We follow an electron bound 0.65 eV below the band edge at a neutral-core trap, in a field of 1.0 MV/cm at 400 K. It starts at the left end of the magenta curve in the figure, above the lower dashed line. Here, lift from the lattice shortens the tunnelling exponent by more than it adds to the thermal one, so climbing pays. The advantage shrinks on the way up and is gone at the dot where the two lines meet. About 0.24 eV of barrier remains, which the electron crosses sideways; at 0.1 V/nm, this path is 2.4 nm long.

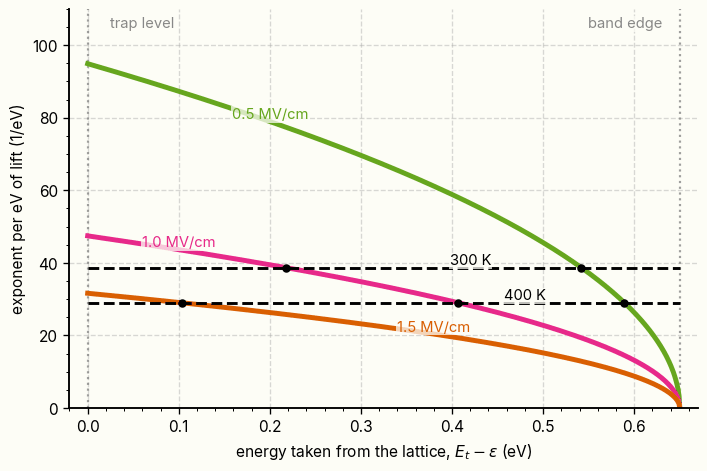

**Figure 1. Where lift stops paying.** Solid curves: reduction of the tunnelling exponent per eV of lift, for three fields. Dashed lines: thermal cost, $1/kT$. Dots: optimal exits. $E_t$ is the trap depth and $\varepsilon$ the depth below the band edge at which the electron tunnels. Semiclassical model with a triangular barrier, an effective mass of 0.33 electron masses (rough values for 4H-SiC) and an energy-independent capture coefficient. Dots mark the best exponent; actual exits are spread around them.

The other two dots on the 400 K line, treated in the same way, show that the tunnel path grows in proportion to the field: the stronger field makes the electron leave from deeper down. What stays fixed is the traversal time $\tau$. The height of a solid curve equals $2\tau/\hbar$, so every exit on this line has $\tau=\hbar/(2kT)\approx 9.5$ fs. Under a uniform force, the distance covered in a given time scales with the force, and so does the path. Cooling to 300 K raises the thermal cost and moves each exit to the left. For one field, the upper dashed line carries no dot: its curve lies below the line from the start. To leading exponential order, that electron takes nothing from the lattice and tunnels straight from the trap level.